A silicon-like film, 6.4 nm thick at 300 K, holds $N$ electrons per area, drawn towards its front gate. Two shortcuts give the electron density $n_0$ at the front face, and from it the potential there, $V_t\ln(n_0/n_i)$, with $V_t = 25.85$ mV and $n_i$ the intrinsic density. The curves show how far each falls short of the closed classical solution for an undoped film with no field at its back face. The dots test both against a numerical solution with acceptors and a back gate.

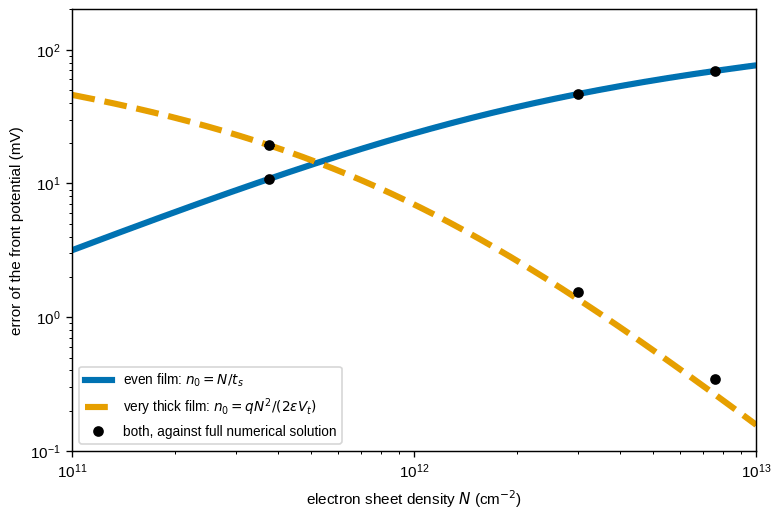

**1. You can accept an error of 10 mV. Which shortcut do you use?**

Follow the 10 mV line. The even film passes on the left, the very thick film on the right. Between them lies a window, about a factor of two wide in $N$, where neither is good enough.

**2. The film is thinned to half. Where do the curves cross now?**

Both estimates are too low, so equal errors mean equal densities: $N/t_s = qN^2/(2\varepsilon V_t)$, or $N = 2\varepsilon V_t/(q t_s)$, where $t_s$ is the thickness, $\varepsilon$ the permittivity and $q$ the elementary charge. Half the thickness doubles the $N$ you read at the crossing. Its height stays, because both errors depend only on the product $N t_s$.

**3. What does the dashed curve reveal about the back face?**

With no field there, integrating Poisson's equation once gives $n_0 = qN^2/(2\varepsilon V_t) + n_b$. The thick-film rule drops $n_b$, the density at the back, so its error $\delta$ measures it: $n_b$ is $e^{\delta/V_t}-1$ times the term kept. Read $\delta$ at $10^{12}$ and $10^{13}$ cm⁻²: this ratio falls about fiftyfold while $N^2$ grows a hundredfold. So $n_b$ merely doubles as $N$ rises tenfold; the added electrons gather near the front and screen the back.

The tiny errors at lower right rank the rules only within classical theory. From about $3\times10^{12}$ cm⁻² the front density is too high for Boltzmann statistics, and quantum confinement is left out.

**4. Would adding the two densities beat both shortcuts?**

At the crossing, yes. The sum doubles either density and raises the potential by $V_t\ln 2 = 17.9$ mV. Subtract the height of the crossing, and an overshoot of only about 4 mV remains. It overshoots because it puts the mean density $N/t_s$ in place of the smaller $n_b$.

At the left edge, $N$ is about a fifth of its crossing value. The sum lifts the even-film result by $V_t\ln(1+1/5)\approx 4.7$ mV where about 3 mV was missing, so it still wins. At the right edge, about 19 times the crossing value, it adds $V_t\ln(1+1/19)\approx 1.3$ mV to the thick-film result, far more than the dashed curve says is missing. There the thick-film rule is best alone; the even film keeps only its simplicity.

Cost: the calculation behind this took 0.38 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
